\section*{Appendix: Worst-cell telegraph shift in a large array}

\subsection*{1. Quantities, conventions and result}

Consider an array of $M$ memory cells. A cell is called active if it holds a trap whose charge state switches, so that its threshold voltage alternates between two levels. The distance between the two levels is the telegraph amplitude $A>0$ of that cell. An inactive cell has $A=0$. The active fraction is $f$, with $0<f<1$, and the amplitude of an active cell follows the exponential law
\begin{equation}
P(A>x\mid \text{active})=e^{-x/L},\qquad x\ge 0,
\label{eq:law}
\end{equation}
with mean $L$. The worst-cell shift is the largest amplitude in the array,
\begin{equation}
X=\max(A_1,A_2,\dots,A_M).
\label{eq:max}
\end{equation}
Its scatter is the scatter from one array to another, drawn from the same statistical population. It is not the scatter between successive reads of one array. The typical value of $X$ is taken to be its mode $x_*$, the position of the maximum of its probability density. All logarithms written $\ln$ are natural, and $\gamma$ is the Euler constant.

The result has three parts. For $fM>1$ the mode is
\begin{equation}
x_*=L\ln(fM).
\label{eq:mode}
\end{equation}
For $M\to\infty$ at fixed $f$, the variable $(X-x_*)/L$ acquires the standard Gumbel distribution $\exp(-e^{-z})$, so that
\begin{equation}
\langle X\rangle-x_*\to\gamma L,\qquad
\sigma_X\to\frac{\pi L}{\sqrt6}.
\label{eq:moments}
\end{equation}
A tenfold larger array, with $f$ and $L$ unchanged, moves the mode by
\begin{equation}
\Delta x_*=L\ln(10fM)-L\ln(fM)=L\ln 10 .
\label{eq:decade}
\end{equation}

The numerical example is a model page of $16$ kilobytes in a $25$ nm NAND chip. One kilobyte is $2^{10}$ bytes, each cell carries one bit of the page, and spare bytes are left out. The page then has $M=131072$ cells. The active fraction $f=0.125$ and the mean amplitude $L=20$ mV are assumed parameters. They give $fM=16384$ and
\begin{equation}
x_*=194\ \text{mV},\qquad
\frac{\pi L}{\sqrt6}=25.7\ \text{mV},\qquad
L\ln10=46.1\ \text{mV}.
\label{eq:page}
\end{equation}
These voltages belong to the model page, since they rest on the assumed $f$ and $L$.

\subsection*{2. First derivation: the distribution function of the maximum}

\paragraph{One cell and many cells.}
Let each cell be active with probability $f$, independently of all others. A cell exceeds the level $x\ge0$ if it is active and its amplitude exceeds $x$. By Eq.~(\ref{eq:law}) this has probability $fe^{-x/L}$. The maximum stays at or below $x$ when all $M$ cells do, and independence turns this into a product:
\begin{equation}
F_M(x)=P(X\le x)=\left(1-fe^{-x/L}\right)^M,\qquad x\ge0 .
\label{eq:cdf}
\end{equation}
At $x=0$ this equals $(1-f)^M$, the probability that the array has no active cell. For $x>0$ the derivative gives the density
\begin{equation}
p_M(x)=\frac{Mf}{L}\,e^{-x/L}\left(1-fe^{-x/L}\right)^{M-1}.
\label{eq:density}
\end{equation}

\paragraph{The mode.}
Write $u=fe^{-x/L}$, for which $du/dx=-u/L$. The logarithmic derivative of the density is
\begin{equation}
\frac{d\ln p_M}{dx}
=\frac1L\left[-1+\frac{(M-1)u}{1-u}\right]
=\frac{Mu-1}{L(1-u)} .
\label{eq:logder}
\end{equation}
As $x$ grows, $u$ falls. The derivative is therefore positive as long as $u>1/M$ and negative once $u<1/M$. The density has a single maximum, at $fe^{-x/L}=1/M$, which is Eq.~(\ref{eq:mode}). The condition $fM>1$ places this point at positive $x$. No limit of large $M$ has been taken in this step.

The same point has a counting meaning. The expected number of cells above $x$ is $Mfe^{-x/L}$, and at $x_*$ this number is one.

\paragraph{The limiting shape.}
Measure the maximum from its mode in units of $L$, with $z=(x-x_*)/L$. Then $fe^{-x/L}=e^{-z}/M$, and with $t=e^{-z}$
\begin{equation}
F_M=\left(1-\frac tM\right)^M\longrightarrow e^{-t}=\exp\left(-e^{-z}\right),
\qquad M\to\infty .
\label{eq:gumbel}
\end{equation}
The lower end $x=0$ lies at $z=-\ln(fM)$ and moves to $-\infty$, so the limit covers the whole axis.

The difference at finite $M$ can be bounded. For $0\le t\le M$ the inequality $1-t/M\le e^{-t/M}$ gives $F_M\le e^{-t}$. In the other direction, $e^{t}\ge(1+t/M)^M$ and Bernoulli's inequality give
\begin{equation}
e^{t}\left(1-\frac tM\right)^M\ge\left(1-\frac{t^2}{M^2}\right)^M\ge1-\frac{t^2}{M}.
\label{eq:lower}
\end{equation}
Hence $0\le e^{-t}-F_M\le t^2e^{-t}/M$. The function $t^2e^{-t}$ has its maximum $4/e^2$ at $t=2$, so for $x\ge0$ the two distribution functions differ by at most $4/(e^2M)$. For the page this bound is $4.1$ parts per million. For $x<0$ the true distribution function is zero and the Gumbel function is below $e^{-fM}$, which for the page is smaller than the first bound.

\paragraph{Mean and standard deviation.}
Let $Z=(X-x_*)/L$. Its first two moments follow from the distribution function:
\begin{align}
\langle Z\rangle&=\int_0^\infty(1-F_M)\,dz-\int_{-\infty}^0F_M\,dz,
\label{eq:m1}\\
\langle Z^2\rangle&=2\int_0^\infty z(1-F_M)\,dz+2\int_{-\infty}^0|z|F_M\,dz .
\label{eq:m2}
\end{align}
Bernoulli's inequality gives $1-F_M\le e^{-z}$ for $z\ge0$, and the bound found above gives $F_M\le\exp(-e^{|z|})$ for $z<0$. Both bounds are independent of $M$ and remain integrable after multiplication by $|z|$. By dominated convergence the moments tend to those of the Gumbel distribution.

The Gumbel density is $e^{-z}\exp(-e^{-z})$. For $s<1$ the substitution $t=e^{-z}$ gives
\begin{equation}
\langle e^{sZ}\rangle=\int_0^\infty t^{-s}e^{-t}\,dt=\Gamma(1-s).
\label{eq:mgf1}
\end{equation}
The first and second derivatives of $\ln\Gamma(1-s)$ at $s=0$ are the mean and the variance. With the digamma function $\psi$ they are
\begin{equation}
-\psi(1)=\gamma,\qquad
\psi'(1)=\sum_{k=1}^\infty\frac1{k^2}=\frac{\pi^2}{6}.
\label{eq:cumulants}
\end{equation}
Multiplication by $L$ and $L^2$ gives Eq.~(\ref{eq:moments}).

\paragraph{The margin at a fixed yield.}
At the mode itself, $F_M(x_*)=(1-1/M)^M\to1/e$. A margin equal to $x_*$ is thus exceeded by the worst cell with a probability that tends to $1-1/e$, or $0.632$. Let $x_q$ be the margin that suffices with probability $q$, where $(1-f)^M<q<1$. Solving Eq.~(\ref{eq:cdf}) gives
\begin{equation}
x_q=L\ln\frac{f}{1-q^{1/M}} .
\label{eq:quantile}
\end{equation}
Since $M(1-q^{1/M})\to-\ln q$, the large-array form is
\begin{equation}
x_q-x_*\to -L\ln(-\ln q).
\label{eq:quantlim}
\end{equation}
The offset on the right does not contain $M$. A tenfold larger array therefore raises the margin at any fixed $q$ by an amount that tends to $L\ln10$, equal to the shift of the mode. For $q=0.99$ the page needs $x_q=286$ mV. The following table applies the formulas to the page and to blocks of ten and one hundred such pages, with the mean taken from Eq.~(\ref{eq:moments}).

\begin{center}
\begin{tabular}{lccc}
Cells & $x_*$ (mV) & $\langle X\rangle$ (mV) & $x_q$ (mV)\\
\hline
$M$ & $194.1$ & $205.6$ & $286.1$\\
$10M$ & $240.1$ & $251.7$ & $332.1$\\
$100M$ & $286.2$ & $297.7$ & $378.2$
\end{tabular}
\end{center}

\subsection*{3. Second derivation: gaps between ordered amplitudes}

\paragraph{The gaps.}
Now let the number of active cells be fixed at the integer $n=fM\ge2$. Order their amplitudes from the largest down,
\begin{equation}
A_{(1)}>A_{(2)}>\dots>A_{(n)}>A_{(n+1)}\equiv0,
\label{eq:order}
\end{equation}
and define the gaps $D_k=A_{(k)}-A_{(k+1)}$ for $k=1,\dots,n$. The largest amplitude is the sum of all gaps,
\begin{equation}
X=A_{(1)}=\sum_{k=1}^nD_k .
\label{eq:sum}
\end{equation}

Imagine a level that rises from zero and passes the amplitudes one by one. When it has just passed $A_{(k+1)}$, there are $k$ amplitudes above it. The exponential law has no memory,
\begin{equation}
P(A>a+d\mid A>a)=\frac{e^{-(a+d)/L}}{e^{-a/L}}=e^{-d/L},
\label{eq:memory}
\end{equation}
so the excesses of these $k$ amplitudes over the level are again independent and exponential with mean $L$. The next gap exceeds $d$ if all $k$ excesses do:
\begin{equation}
P(D_k>d)=\left(e^{-d/L}\right)^k=e^{-kd/L}.
\label{eq:gap}
\end{equation}
This probability does not depend on the levels already passed. The gaps are therefore independent, and $D_k$ is exponential with mean $L/k$ and variance $L^2/k^2$.

\paragraph{Mean and standard deviation.}
Means add, and the variances of independent gaps add:
\begin{equation}
\langle X\rangle=L\sum_{k=1}^n\frac1k,\qquad
\sigma_X^2=L^2\sum_{k=1}^n\frac1{k^2}.
\label{eq:sums}
\end{equation}
By the definition of the Euler constant, the first sum minus $\ln n$ tends to $\gamma$. The second sum tends to $\pi^2/6$. Its missing tail is enclosed by two telescoping series,
\begin{equation}
\frac1{n+1}=\sum_{k>n}\frac1{k(k+1)}<\sum_{k>n}\frac1{k^2}
<\sum_{k>n}\frac1{k(k-1)}=\frac1n .
\label{eq:tail}
\end{equation}
Thus $\sigma_X^2$ lies below $\pi^2L^2/6$ by less than $L^2/n$. The last gap, $D_1$, alone contributes $L^2$ to the variance, which is the fraction $6/\pi^2$, or $0.608$, of the limiting value. The scatter of the worst cell comes mainly from its distance to the second-worst cell.

\paragraph{The mode.}
Let $p_n(y)$ be the density of $y=X/L$ for $n$ active cells. The sum of gaps shows that $p_n$ follows from $p_{n-1}$ by convolution with an exponential density of rate $n$:
\begin{equation}
p_n(y)=\int_0^y n\,e^{-n(y-v)}\,p_{n-1}(v)\,dv,\qquad p_1(y)=e^{-y}.
\label{eq:conv}
\end{equation}
The solution is
\begin{equation}
p_n(y)=n\,e^{-y}\left(1-e^{-y}\right)^{n-1}.
\label{eq:pn}
\end{equation}
It holds for $n=1$. If it holds for $n-1$, then
\begin{align}
p_n(y)&=n(n-1)e^{-ny}\int_0^y e^{(n-1)v}\left(1-e^{-v}\right)^{n-2}dv\nonumber\\
&=n(n-1)e^{-ny}\int_0^y e^{v}\left(e^{v}-1\right)^{n-2}dv\nonumber\\
&=n\,e^{-ny}\left(e^{y}-1\right)^{n-1},
\label{eq:induction}
\end{align}
which is Eq.~(\ref{eq:pn}) again, and the induction is complete. The logarithmic derivative of $p_n$ is
\begin{equation}
\frac{d\ln p_n}{dy}=-1+\frac{(n-1)e^{-y}}{1-e^{-y}}
=\frac{n\,e^{-y}-1}{1-e^{-y}} .
\label{eq:logder2}
\end{equation}
It changes from positive to negative at $y=\ln n$. The mode is $L\ln n=L\ln(fM)$, as in Eq.~(\ref{eq:mode}).

\paragraph{The limiting shape.}
For $s<1$ the exponential gap obeys $\langle e^{sD_k/L}\rangle=k/(k-s)$. Independence gives
\begin{equation}
\langle e^{sX/L}\rangle=\prod_{k=1}^n\frac{k}{k-s}
=\frac{\Gamma(n+1)\,\Gamma(1-s)}{\Gamma(n+1-s)} .
\label{eq:mgf2}
\end{equation}
The ratio $\Gamma(n+1)/\Gamma(n+1-s)$ divided by $n^s$ tends to one. Hence $\langle e^{s(X/L-\ln n)}\rangle\to\Gamma(1-s)$. The density $e^{-z}\exp(-e^{-z})$ has this same generating function, as the substitution $t=e^{-z}$ in $\int e^{sz}e^{-z}\exp(-e^{-z})\,dz$ shows. Convergence of generating functions in an interval around $s=0$ implies convergence in distribution, so $X/L-\ln n$ tends to the standard Gumbel variable.

\paragraph{Tenfold more cells.}
With $10n$ active cells the sum in Eq.~(\ref{eq:sum}) has the same $n$ terms as before, in distribution, and an independent addition
\begin{equation}
U=\sum_{k=n+1}^{10n}D_k .
\label{eq:extra}
\end{equation}
Comparison of the sum of $1/k$ with integrals encloses its mean,
\begin{equation}
L\ln\frac{10n+1}{n+1}<\langle U\rangle<L\ln10,
\label{eq:bounds}
\end{equation}
and Eq.~(\ref{eq:tail}) bounds its variance by $L^2/n$. The addition thus tends to the fixed amount $L\ln10$. For the page its standard deviation is below $L/\sqrt n=0.156$ mV. This is why the distribution moves with array size while its width tends to a constant.

What happens to the distribution of the worst-cell shift when the page is replaced by blocks of ten and one hundred pages? The figure shows the density of Eq.~(\ref{eq:density}) for the three array sizes, with $f=0.125$ and $L=20$ mV held fixed. Each tenfold step moves the peak up by $46.1$ mV, while the height and width of the curve stay the same to the eye.

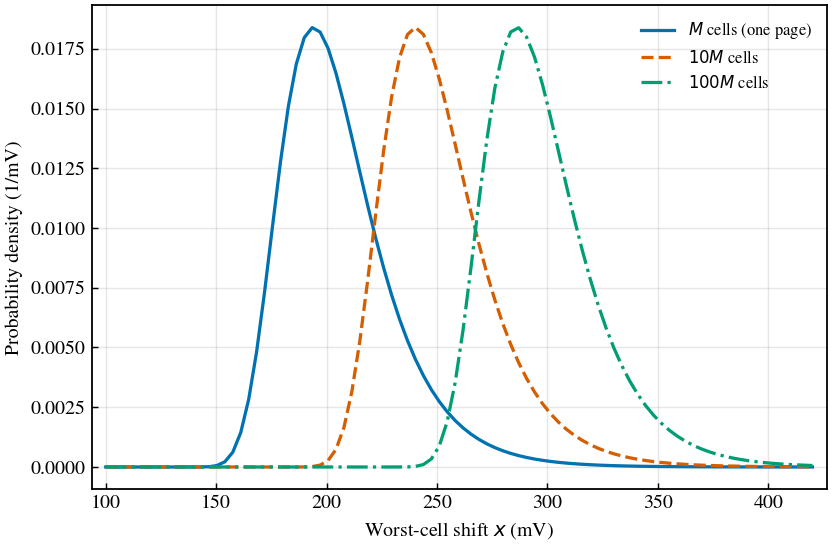

\subsection*{4. What each route assumes}

\paragraph{Premises common to both.}
Amplitudes of different cells are independent, all active cells share one exponential law with mean $L$, and each active cell has one two-level amplitude. The values of $f$ and $L$ stay fixed when the array grows. The mode formula needs $fM>1$; the Gumbel shape and the limiting moments need $M\to\infty$ at fixed $f$.

\paragraph{The first route.}
It assumes that each cell is active independently with probability $f$. The number $N$ of active cells is then binomial with mean $fM$, and $fM$ need not be an integer. The route multiplies probabilities of single cells and uses no ordering and no memoryless property. It also shows which part of the amplitude law matters. Suppose that the probability $fe^{-x/L}$ of exceeding $x$ holds from some fixed level $x_0$ upward, with another law below. Equation~(\ref{eq:cdf}) then still holds for $x\ge x_0$. Since $F_M(x_0)\to0$, the Gumbel limit around $L\ln(fM)$ is unchanged, and $f$ becomes the prefactor of the tail.

\paragraph{The second route.}
It assumes a fixed integer number $n=fM$ of active cells and an exponential law from zero upward, because the absence of memory is used at each gap. In return it gives the mean and variance at finite $n$ as plain sums.

\paragraph{How the two counts are related.}
By Eq.~(\ref{eq:pn}), $n$ active cells give $P(X\le Ly)=(1-e^{-y})^n$, which also holds for $n=0$. Averaging over the binomial number $N$ yields
\begin{equation}
\sum_{n=0}^M\binom Mn f^n(1-f)^{M-n}\left(1-e^{-y}\right)^n
=\left(1-fe^{-y}\right)^M .
\label{eq:mix}
\end{equation}
This is the distribution function of the first route. The two models differ by the fluctuation of $N$. As $N/(fM)\to1$ in probability, $\ln N-\ln(fM)\to0$, and both have the same Gumbel limit.

\paragraph{Amplitude and shift between two reads.}
Both routes treat the full amplitude as the shift. Suppose instead that the margin must cover a rise of the threshold between two reads, that a filled trap gives the higher level, and that each trap is filled with probability $w$, independently at the two reads and independently of $A$. A rise needs an empty trap at the first read and a filled one at the second, which has probability $w(1-w)$. The fraction $f$ is replaced by $fw(1-w)$, and for $fw(1-w)M>1$ the mode becomes
\begin{equation}
x_*=L\ln\left[fw(1-w)M\right].
\label{eq:reads}
\end{equation}
Because $w(1-w)\le1/4$, this lies below the largest amplitude's mode by at least $L\ln4$, or $27.7$ mV for the page. The cost of a tenfold larger array remains $L\ln10$.